\section*{Soret separation of AsH$_3$ in H$_2$ in a closed gap}

\subsection*{Problem}

A closed gap of width $L=20$ mm lies between two parallel, impermeable plates. It is filled at the uniform temperature $T_c=300$ K and pressure $p_0=10$ kPa with AsH$_3$ (species 1) in H$_2$ (species 2). The filling has the uniform AsH$_3$ mole fraction $x_0=0.05$. One plate is then held at $T_h=950$ K, the other stays at $T_c$, and the gas reaches a steady state.

Premises of the model:
\begin{itemize}
\item The gas is ideal and at rest. Body forces are left out, so the pressure $p$ is uniform.
\item All quantities vary along $z$ alone, with $z=0$ at the cold plate and $z=L$ at the hot plate.
\item No species reacts, adsorbs or leaves the gap.
\item Heat crosses the gas by conduction, with an assumed constant thermal conductivity $\lambda$.
\item The thermal diffusion factor has the assumed constant value $\alpha=0.3$. It is positive when species 1 moves to the cold side.
\end{itemize}
Since $\alpha$ and the constancy of $\lambda$ are assumed, the numbers below are results of this model.

Find
\begin{enumerate}
\item[(a)] the ratio of $x_1/(1-x_1)$ at the hot plate to that at the cold plate;
\item[(b)] the AsH$_3$ mole fractions at both plates;
\item[(c)] the plane where the mole fraction still equals $x_0$;
\item[(d)] the steady pressure and the AsH$_3$ partial pressure at the hot plate.
\end{enumerate}

\subsection*{Solution}

\paragraph{Zero diffusive flux.}
Let $N_i$ be the molar flux of species $i$ relative to the plates. In the steady state without reactions $dN_i/dz=0$, and $N_i=0$ at an impermeable plate. Hence $N_1=N_2=0$ everywhere. The diffusive flux relative to the molar average velocity is
\begin{equation}
J_1=N_1-x_1(N_1+N_2)=0 .
\end{equation}
At uniform pressure and without body forces the flux law for a binary gas reads
\begin{equation}
J_1=-cD\left[\frac{dx_1}{dz}+\alpha\,x_1(1-x_1)\frac{d\ln T}{dz}\right],
\label{eq:flux}
\end{equation}
with total molar concentration $c$ and binary diffusion coefficient $D$, both positive. Sign check: at uniform composition and $\alpha>0$, $J_1$ points against the temperature gradient, that is, to the cold side.

\paragraph{(a) Ratio between the plates.}
Setting $J_1=0$ in \eqref{eq:flux} cancels $cD$ and leaves
\begin{equation}
\frac{dx_1}{x_1(1-x_1)}=-\alpha\,\frac{dT}{T}.
\end{equation}
The left side is $d\ln r$ with $r=x_1/(1-x_1)$. Integration from the cold plate at constant $\alpha$ gives
\begin{equation}
r(T)=r_c\left(\frac{T}{T_c}\right)^{-\alpha},
\qquad
\frac{r_h}{r_c}=\left(\frac{T_c}{T_h}\right)^{\alpha}.
\label{eq:ratio}
\end{equation}
The ratio depends on the two plate temperatures and $\alpha$, but not on $D$, $p$, $L$ or the shape of $T(z)$. Numerically,
\begin{equation}
\frac{r_h}{r_c}=\left(\frac{300\ \mathrm{K}}{950\ \mathrm{K}}\right)^{0.3}=0.7077.
\end{equation}

Swapping the species labels changes the sign of $\alpha$: with $x_2=1-x_1$ and $J_2=-J_1$, the thermal term in \eqref{eq:flux} changes sign relative to $dx_2/dz$. The corresponding ratio for H$_2$ is the inverse, $1.413$.

\paragraph{(b) Mole fractions from the inventory.}
Equation \eqref{eq:ratio} fixes a ratio; the amount of AsH$_3$ in the closed gap fixes the level. Since $N_1=N_2=0$, no enthalpy is carried by diffusion, and the steady energy balance is $d(\lambda\,dT/dz)/dz=0$. For constant $\lambda$,
\begin{equation}
T(z)=T_c+(T_h-T_c)\frac{z}{L},
\qquad
dz=\frac{L\,dT}{T_h-T_c}.
\label{eq:temp}
\end{equation}
The molar concentration is $p/(RT)$, with gas constant $R$. With $u=\ln(T/T_c)$ and $U=\ln(T_h/T_c)$, the amounts per plate area $A$ are
\begin{equation}
\frac{n}{A}=\int_0^L\frac{p}{RT}\,dz=\frac{pLU}{R(T_h-T_c)},
\qquad
\frac{n_1}{A}=\frac{pL}{R(T_h-T_c)}\int_0^U x_1\,du .
\label{eq:amount}
\end{equation}
Both amounts are conserved, so $n_1/n=x_0$. Inserting $x_1=r/(1+r)$ with $r=r_ce^{-\alpha u}$,
\begin{equation}
x_0U=\int_0^U\frac{r_ce^{-\alpha u}}{1+r_ce^{-\alpha u}}\,du
=\frac1\alpha\ln\frac{1+r_c}{1+r_ce^{-\alpha U}} .
\label{eq:inventory}
\end{equation}
Exponentiate and collect the terms in $r_c$:
\begin{equation}
r_c\left[1-e^{-\alpha U(1-x_0)}\right]=e^{\alpha Ux_0}-1,
\qquad
r_c=\frac{e^{\alpha Ux_0}-1}{1-e^{-\alpha U(1-x_0)}} .
\label{eq:rc}
\end{equation}

Numbers: $U=1.153$ and $\alpha U=0.3458$, both without units. Then
\begin{equation}
r_c=\frac{0.01744}{0.2800}=0.06229,
\qquad
r_h=0.7077\times 0.06229=0.04408.
\end{equation}
With $x_1=r/(1+r)$ the mole fractions are
\begin{equation}
x_c=0.05863,\qquad x_h=0.04222.
\end{equation}
AsH$_3$ is enriched at the cold plate and depleted at the hot plate. The quotient of the mole fractions themselves is
\begin{equation}
\frac{x_h}{x_c}=\frac{r_h}{r_c}\,\frac{1-x_h}{1-x_c}=0.7200.
\end{equation}
It exceeds $r_h/r_c$ because $x_h<x_c$.

Inventory check with \eqref{eq:inventory}:
\begin{equation}
\frac{1}{\alpha U}\ln\frac{1+r_c}{1+r_h}=0.05000,
\end{equation}
which is the filled-in mole fraction $x_0$.

\paragraph{(c) Plane of unchanged mole fraction.}
Set $r(T_*)=r_0=x_0/(1-x_0)$ in \eqref{eq:ratio}, then use \eqref{eq:temp}:
\begin{equation}
T_*=T_c\left(\frac{r_c}{r_0}\right)^{1/\alpha}=525.9\ \mathrm{K},
\qquad
z_*=L\,\frac{T_*-T_c}{T_h-T_c}=6.95\ \mathrm{mm}.
\end{equation}
Since $r(T)$ falls with $T$ for $\alpha>0$, the gas has $x_1>x_0$ between the cold plate and $z_*$, and $x_1<x_0$ between $z_*$ and the hot plate. The plane lies closer to the cold plate than to the hot one.

The position $z$ runs from the cold plate to the hot plate in the plot of the steady AsH$_3$ mole fraction $x_1$, with $T_c=300$ K, $T_h=950$ K, $x_0=0.05$ and $\alpha=0.3$ held fixed. The mole fraction falls most steeply at the cold plate and crosses the filling value $x_0$ at $z_*=6.95$ mm.

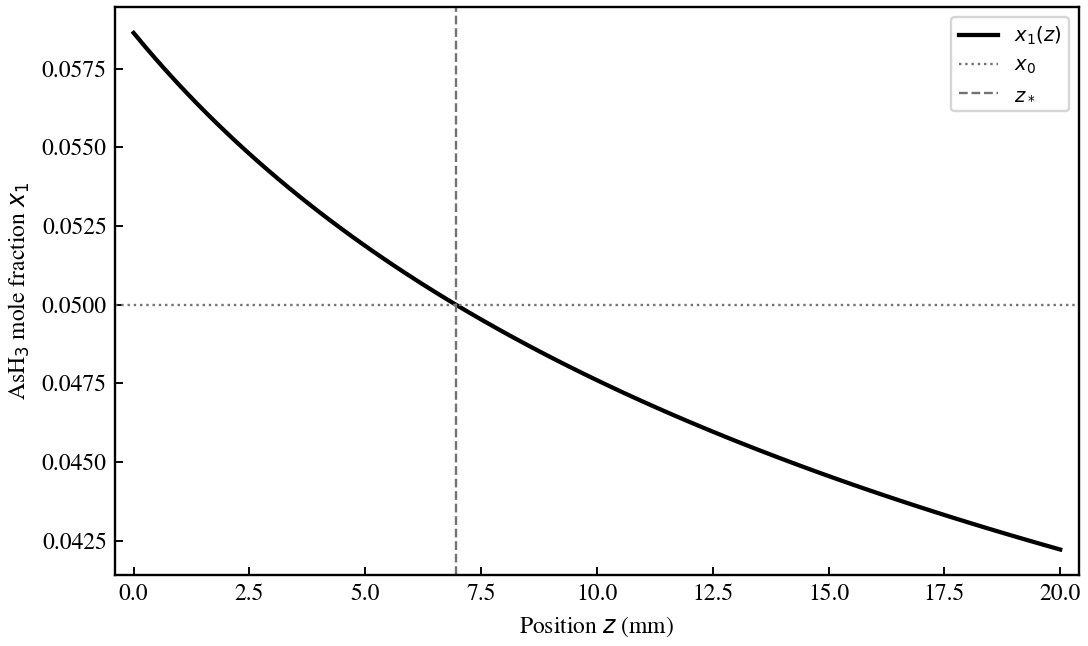

\paragraph{(d) Pressures.}
The filling contained $n/A=p_0L/(RT_c)$. Equating this to $n/A$ in \eqref{eq:amount} gives
\begin{equation}
p=p_0\,\frac{T_h-T_c}{T_cU}
=10\ \mathrm{kPa}\times\frac{650\ \mathrm{K}}{300\ \mathrm{K}\times 1.153}
=18.80\ \mathrm{kPa}.
\end{equation}
This pressure does not depend on $\alpha$. The AsH$_3$ partial pressure at the hot plate is
\begin{equation}
p_{1,h}=x_hp=0.04222\times 18.80\ \mathrm{kPa}=0.794\ \mathrm{kPa}.
\end{equation}
For $\alpha=0$ the composition would stay uniform and the partial pressure would be $x_0p=0.940$ kPa. Thermal diffusion therefore lowers the AsH$_3$ partial pressure at the hot plate by the fraction
\begin{equation}
1-\frac{x_h}{x_0}=15.6\,\%.
\end{equation}

\subsection*{Results}

\begin{tabular}{ll}
(a) & $r_h/r_c=0.708$\\
(b) & $x_c=0.0586$, \ $x_h=0.0422$\\
(c) & $z_*=6.95$ mm from the cold plate, at $T_*=526$ K\\
(d) & $p=18.8$ kPa, \ $p_{1,h}=0.794$ kPa
\end{tabular}